\section*{Question}

\textbf{Spin-boson coupling expansion: what lengthens the bare series, and what does the inchworm equation save?}

I expand the dynamics of a spin-boson model in the system--bath coupling. With $\hbar=k_B=1$,
\begin{equation}
H=H_s+\sum_k\omega_k b_k^\dagger b_k+QB,\qquad B=\sum_k g_k(b_k+b_k^\dagger),
\end{equation}
where $H_s=(\epsilon\sigma_z+\Delta\sigma_x)/2$ and $Q=\sigma_z$. The bath is Ohmic,
\begin{equation}
\mathcal J(\omega)=\sum_k g_k^2\,\delta(\omega-\omega_k)=\frac{\alpha}{2}\,\omega\,e^{-\omega/\omega_c}.
\end{equation}
The initial state is the product of a spin state $\rho_s$ and the thermal state of the uncoupled bath at temperature $T$. I want $\langle O(t)\rangle$ for $O=\sigma_x$, with a guaranteed truncation error of at most $\delta=0.001$. My reference case has $T=0$, an assumed model coupling $\alpha=0.2$ and a duration $\omega_ct=5$. In which direction, and by how much, does the expansion respond if I
\begin{enumerate}
\item double $\alpha$,
\item double $t$, or double $\omega_c$,
\item change $\epsilon$ or $\Delta$,
\item warm the bath,
\item switch to the inchworm equation, at the reference duration and at twice that duration,
\item cut the inchworm equation at its lowest order?
\end{enumerate}

\section*{Answer}

The order $M$ that guarantees your tolerance depends on the first four changes only through one number $x$, which bounds order $m$ of the bare series by $x^m/m!$. The effects of the last two depend on which diagrams are kept and on how much those diagrams weigh.

\subsection*{The bound on the bare series}

Unfold the forward and backward evolution into a contour $0\le s\le2t$. For $s<t$ the real time is $\tau=s$ and a vertex carries $\eta=-i$; for $s>t$ they are $\tau=2t-s$ and $\eta=+i$. The bath is Gaussian, with correlation function
\begin{equation}\label{eq:C}
C(u)=\langle B(u)B(0)\rangle=\int_0^\infty\! d\omega\,\mathcal J(\omega)\Big[\coth\frac{\omega}{2T}\cos\omega u-i\sin\omega u\Big].
\end{equation}
By Wick's theorem, terms with an odd number of vertices vanish, and the term with $2m$ vertices, called order $m$, is
\begin{equation}\label{eq:bare}
O_m=\int_{0<s_1<\dots<s_{2m}<2t}\!d^{2m}s\;\mathrm{tr}[\rho_s\mathcal S]\sum_{p}\prod_{(j,k)\in p}C(\tau_k-\tau_j).
\end{equation}
Here $\mathcal S$ is the contour-ordered product of the vertices $\eta_jQ$, the free spin propagators between them, and $O$ at $s=t$. The sum runs over the pairings $p$ of the vertices into chords $(j,k)$ with $j<k$. The first vertex has $2m-1$ possible partners, so the number of pairings is $d_m=(2m-1)d_{m-1}=(2m-1)!!$, with $d_0=1$.

In the operator norm, $O$ and the free propagators have norm 1, so $|\mathrm{tr}[\rho_s\mathcal S]|\le\|Q\|^{2m}$. Call the ordered integral of $\prod|C|$ the \emph{weight} of a pairing. Letting $m$ labelled chords range independently over the contour produces each configuration of each pairing $m!$ times. The weights therefore add up to $I^m/m!$, where $I$ is the weight of one chord:
\begin{equation}\label{eq:bound}
|O_m|\le\frac{x^m}{m!},\qquad x=\|Q\|^2I,
\end{equation}
\begin{equation}\label{eq:I}
I=\int_{0<s<s'<2t}\!ds\,ds'\,|C(\tau'-\tau)|=4\int_0^t(t-u)\,|C(u)|\,du.
\end{equation}
The factor 4 counts the branches of the two ends, and $|C(-u)|=|C(u)|$ has been used. Since $\|\sigma_z\|=1$, here $x=I$.

The series thus converges absolutely for every finite $x$, and its terms add up in modulus to at most $e^x$. Your tolerance is guaranteed at the smallest order $M$ for which
\begin{equation}\label{eq:M}
\sum_{m>M}\frac{x^m}{m!}\le\delta.
\end{equation}
At $T=0$, Eq.~\eqref{eq:C} gives $C(u)=\tfrac12\alpha\omega_c^2/(1+i\omega_cu)^2$. With $y=\omega_ct$, Eq.~\eqref{eq:I} becomes
\begin{equation}\label{eq:x}
x=2\alpha f(y),\qquad f(y)=y\arctan y-\tfrac12\ln(1+y^2).
\end{equation}
The reference case has $x=2.095$ and $M=9$.

\subsection*{1. Doubling the coupling}

\emph{Prediction.} $C$ is proportional to $\alpha$, so $x$ doubles, $e^x$ is squared and $M$ rises. By Stirling's formula the first omitted term, with $n=M+1$, is about $(ex/n)^n/\sqrt{2\pi n}$. Doubling both $x$ and $n$ squares $(ex/n)^n$, which lowers it when $n>ex$. The reference case meets this condition, so $n$ should grow by less than a factor of 2.

\emph{Calculation.} Now $x=4.190$ and $M=15$, so $n$ grows by a factor of $1.6$. The number of pairings at the highest retained order goes from $3.45 \times 10^{7}$ to $6.19 \times 10^{15}$.

\subsection*{2. Doubling the duration or the cutoff}

\emph{Prediction.} Equation~\eqref{eq:I} gives $x''(t)=4|C(t)|>0$ with $x(0)=x'(0)=0$, so $x$ more than doubles with $t$. A constant $|C|$ would multiply $x$ by 4, and the decreasing $|C|$ of this bath gives less. Doubling $t$ therefore raises $x$ more than doubling $\alpha$ does. The large-$y$ form $f\simeq\pi y/2-1-\ln y$ estimates the factor as $2.365$.

\emph{Calculation.} Equation~\eqref{eq:x} gives a factor of $2.368$, and $M=17$. Since $t$ and $\omega_c$ enter $x$ through their product, doubling $\omega_c$ at fixed $\alpha$ and $t$ gives the same numbers.

\subsection*{3. Changing the bias or the tunnelling}

\emph{Prediction.} $H_s$ enters Eq.~\eqref{eq:bare} through unitary factors, which drop out of the norm estimate. Neither $x$ nor $M$ changes.

\emph{Calculation.} The bound has to cover $H_s=0$ with the spin prepared in the state $\sigma_x=+1$. There, moving $\sigma_x$ through the backward vertices turns each $+i$ into $-i$, so $\mathrm{tr}[\rho_s\mathcal S]=(-1)^m$. The absolute values of the integrands, summed over pairings and orders, then integrate to $e^x$: no smaller bound on that sum holds for all $H_s$ and $\rho_s$. The counting behind Eq.~\eqref{eq:bound}, applied to $C$ in place of $|C|$, gives the signed sum:
\begin{equation}\label{eq:deph}
\langle\sigma_x(t)\rangle=e^{-\Gamma},\qquad \Gamma=4\int_0^t(t-u)\,\mathrm{Re}\,C(u)\,du.
\end{equation}
At $T=0$, $\Gamma=\alpha\ln(1+y^2)$. The ratio of the signed to the absolute sum, $e^{-\Gamma-x}$, is $0.0641$ in the reference case. It falls to $0.00411$ on doubling $\alpha$ and to $0.00278$ on doubling $t$.

\subsection*{4. Warming the bath}

Put $\theta=T/\omega_c$ and $v=\omega_cu$. Inserting $\coth(\omega/2T)=1+2\sum_{n\ge1}e^{-n\omega/T}$ into Eq.~\eqref{eq:C} gives
\begin{equation}\label{eq:CT}
C=\frac{\alpha\omega_c^2}{2}\Big[\frac{1}{(1+iv)^2}+2\theta^2\,\mathrm{Re}\,\psi'(1+\theta+i\theta v)\Big],
\end{equation}
where $\psi'(z)=\sum_{n\ge0}(z+n)^{-2}$ is the trigamma function.

\emph{Prediction.} For $\theta\to0$ at fixed $y$, the thermal term is the positive constant $\pi^2\alpha\omega_c^2\theta^2/6$. It changes $|C|$ by that constant times $\mathrm{Re}\,C/|C|=(1-v^2)/(1+v^2)$, taken at $T=0$. Short chords gain weight, and chords with $v>1$ lose weight. Equation~\eqref{eq:I} gives the balance:
\begin{equation}\label{eq:lowT}
x(\theta)-x(0)=\frac{\pi^2}{3}\,\alpha\,\theta^2\,\big[4f(y)-y^2\big]+O(\theta^3).
\end{equation}
The bracket starts with zero value and slope, is convex for $y<1$ and concave beyond, and changes sign once, at $y=3.82$. Your duration lies above this value, so slight warming \emph{lowers} $x$. At $\theta=0.02$ the predicted change is $-0.00107$.

For $\theta\gg1$, $\psi'(z)\simeq1/z$ gives $C\simeq\alpha\omega_c^2\theta/(1+v^2)$, which is $2\theta$ times the zero-temperature $|C|$. Strong heating therefore raises $x$ to about $2\theta\,x(0)$, or $8.38$ at $\theta=2$.

\emph{Calculation.} Integrating the modulus of Eq.~\eqref{eq:CT} in Eq.~\eqref{eq:I} gives a change of $-0.00101$ at the lower temperature and $x=8.56$ at the higher one. The results for the bare series are:

\begin{center}
\begin{tabular}{lcccc}
Case & $x$ & $e^x$ & $M$ & $(2M-1)!!$\\
\hline
Reference, any $H_s$ & $2.095$ & $8.13$ & $9$ & $3.45 \times 10^{7}$\\
$\alpha$ doubled & $4.190$ & $66.0$ & $15$ & $6.19 \times 10^{15}$\\
$t$ or $\omega_c$ doubled & $4.961$ & $143$ & $17$ & $6.33 \times 10^{18}$\\
$\theta=0.02$ & $2.094$ & $8.12$ & $9$ & $3.45 \times 10^{7}$\\
$\theta=2$ & $8.560$ & $5220$ & $27$ & $1.58 \times 10^{35}$
\end{tabular}
\end{center}

\subsection*{5. Switching to the inchworm equation}

Two chords \emph{cross} if their ends alternate along the contour. A pairing is \emph{linked} if any two of its chords are joined by a chain of crossings. Let $G(s,s_0)$ be the bath-averaged spin propagator between two contour points, so that $\langle O(t)\rangle=\mathrm{tr}[\rho_sG(2t,0)]$.

Differentiating the series for $G$ with respect to $s$ either acts on the last free propagator or places a vertex at $s$. In the second case, single out the linked component containing that vertex. No other chord crosses it, so each other chord lies within one gap between its vertices or before its first vertex. Absolute convergence allows the contents of each gap to be summed to $G$:
\begin{equation}\label{eq:inch}
\begin{split}
\partial_sG(s,s_0)={}&\eta(s)H_sG(s,s_0)+\sum_{m\ge1}\int_{s_0<s_1<\dots<s_{2m}=s}\!d^{2m-1}s\sum_{p\ \mathrm{linked}}\ \prod_{(j,k)\in p}C(\tau_k-\tau_j)\\
&\times\eta_{2m}Q\,G(s_{2m},s_{2m-1})\cdots\eta_1Q\,G(s_1,s_0).
\end{split}
\end{equation}
The initial value is $G(s_0,s_0)=1$, and $G$ is multiplied from the left by $O$ as $s$ passes $t$.

The same decomposition counts the linked pairings $a_m$. Define the formal series $D(z)=\sum_{m\ge0}d_mz^m$ and $A(w)=\sum_{m\ge1}a_mw^m$. A component with $m$ chords has $2m$ gaps to fill, and $d_m=(2m-1)d_{m-1}$, so
\begin{equation}\label{eq:gen}
D=1+A(zD^2),\qquad D=1+zD+2z^2D'.
\end{equation}
With $w=zD^2$, the second relation gives $z\,dw/dz=D(D-1)$. Differentiating the first then yields $A=w+2wAA'-A^2$, whose coefficients obey
\begin{equation}
a_1=1,\qquad a_m=(m-1)\sum_{k=1}^{m-1}a_ka_{m-k}\quad(m\ge2).
\end{equation}
The sequence begins $1,1,4,27,248$, against $1,3,15,105,945$ for all pairings. At the reference order $m=9$ the linked fraction is $0.302$, and by the Stein--Everett theorem it tends to $1/e=0.368$. At high order the switch thus reduces the count by a constant factor.

For the sizes, note that $G$ is a bath average of a product of unitaries, so $\|G\|\le1$. The order-$m$ term of Eq.~\eqref{eq:inch} with $s_0=0$, integrated over the contour, is therefore bounded by the total weight $W_m\le x^m/m!$ of the linked pairings.

\emph{Prediction.} For constant $|C|$ all pairings of an order weigh the same, and the linked share of the weight at $m=2$ is $1/3$. A decaying $|C|$ favours chords that are short in real time. Two chords with disjoint real-time intervals cannot cross, because the later one lies in a stretch around the turning point that contains neither end of the earlier one. The linked share should therefore lie below $1/3$ and fall when $t$ is doubled.

\emph{Calculation.} Label four vertices $a,b,c,d$ in order of increasing real time. Crossing depends on their cyclic order along the contour, which is $abcd$, $abdc$, $acdb$ or $adcb$ according to the branches of $b$ and $c$. The pairing $(ab)(cd)$ crosses in none of these, while $(ac)(bd)$ and $(ad)(bc)$ each cross in half of them. Hence $W_2$ is half the weight of the chord pairs that overlap in real time.

For disjoint pairs, the earlier chord ends in $d\tau$ with weight $x'(\tau)\,d\tau$, and the later one fits into the remaining time with weight $x(t-\tau)$. Subtracting these from the total $x^2/2$ gives
\begin{equation}
W_2=\frac{x^2}{4}-\frac12\int_0^tx'(\tau)\,x(t-\tau)\,d\tau.
\end{equation}
At $T=0$ the linked share is then
\begin{equation}
\phi=\frac{W_2}{x^2/2}=\frac12-\frac{1}{f(y)^2}\int_0^y f(y-v)\arctan v\,dv.
\end{equation}
It is independent of $\alpha$, tends to $1/3$ for $y\to0$, where $f\simeq y^2/2$, and tends to 0 for $y\to\infty$, where $f\simeq\pi y/2$. In the reference case $\phi=0.182$, and at twice the duration $\phi=0.123$. Doubling $t$ multiplies the bare second-order weight by $5.61$ and the linked weight by $3.78$.

\subsection*{6. Cutting the inchworm equation at lowest order}

Keeping the $m=1$ term of Eq.~\eqref{eq:inch} and iterating generates each non-crossing pairing once. In the first relation of Eq.~\eqref{eq:gen}, $A(w)$ is replaced by $w$, so their generating series obeys $D_0=1+zD_0^2$. Its coefficients are the Catalan numbers,
\begin{equation}
\mathrm{Cat}_m=\frac{1}{m+1}\binom{2m}{m},\qquad \frac{\mathrm{Cat}_m}{(2m-1)!!}=\frac{2^m}{(m+1)!},
\end{equation}
and the retained fraction tends to zero.

To turn this count into a value, take $H_s=0$, the initial state $\sigma_x=+1$, $T=0$ and the slow-bath limit $y\to0$ at fixed $x$. Then $C=x/(2t^2)$ is constant, each pairing of order $m$ contributes $(-2x)^m/(2m)!$, and Eq.~\eqref{eq:deph} gives the full result $e^{-x}$.

\emph{Prediction.} The first pairing lost is the crossed one at $m=2$, which contributes $+x^2/6$. For small $x$ the truncation should lower $\langle\sigma_x\rangle$ by about that amount, which is $0.00667$ at $x=0.2$.

\emph{Calculation.} The non-crossing sum is
\begin{equation}
\sum_{m\ge0}\mathrm{Cat}_m\frac{(-2x)^m}{(2m)!}=\sum_{m\ge0}\frac{(-2x)^m}{m!\,(m+1)!}=\frac{J_1(2\sqrt{2x})}{\sqrt{2x}},
\end{equation}
with $J_1$ the Bessel function of the first kind. At $x=0.2$ it lies below $e^{-x}$ by $0.00583$. At $x=2.095$, the value of the reference case, it equals $-0.0494$, whereas the full slow-bath result is $0.123$: there the non-crossing series converges to a value of the wrong sign.

The non-crossing sum follows the full result $e^{-x}$ at small $x$, then falls below it and turns negative at $x=1.84$, just short of the reference value, while $e^{-x}$ stays positive. Both curves give $\langle\sigma_x\rangle$ against $x$ in the slow-bath limit, with $H_s=0$, $T=0$ and the initial state $\sigma_x=+1$.

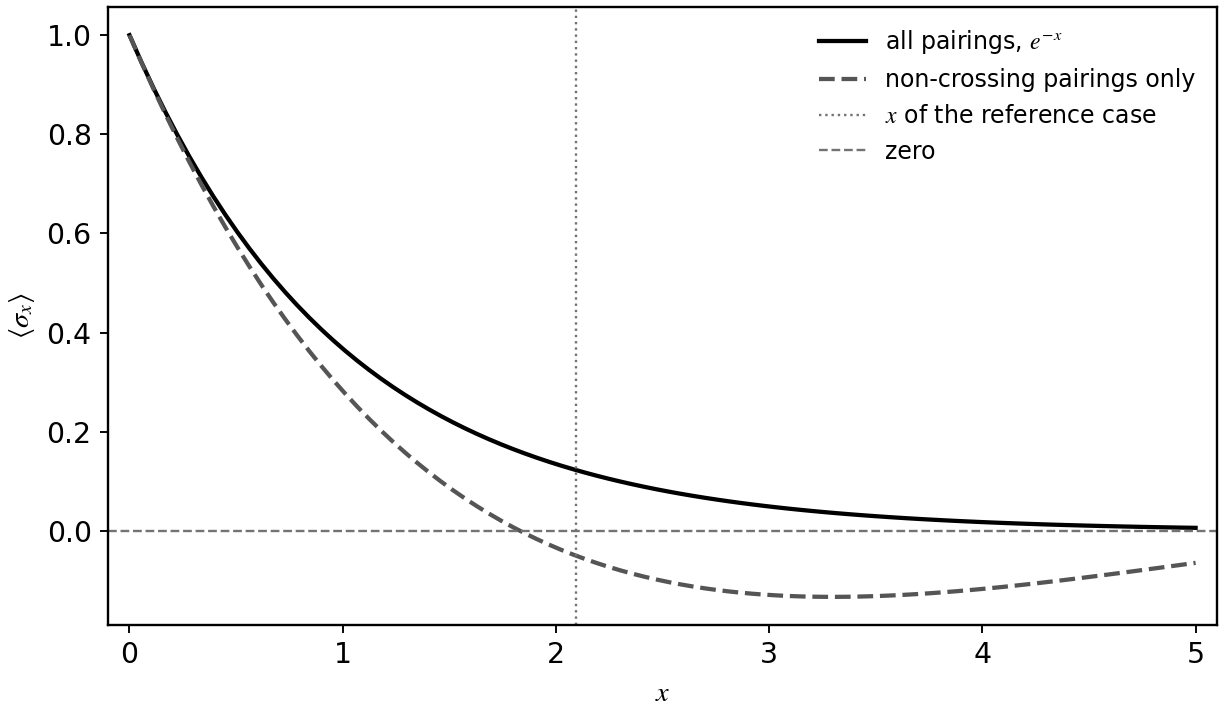

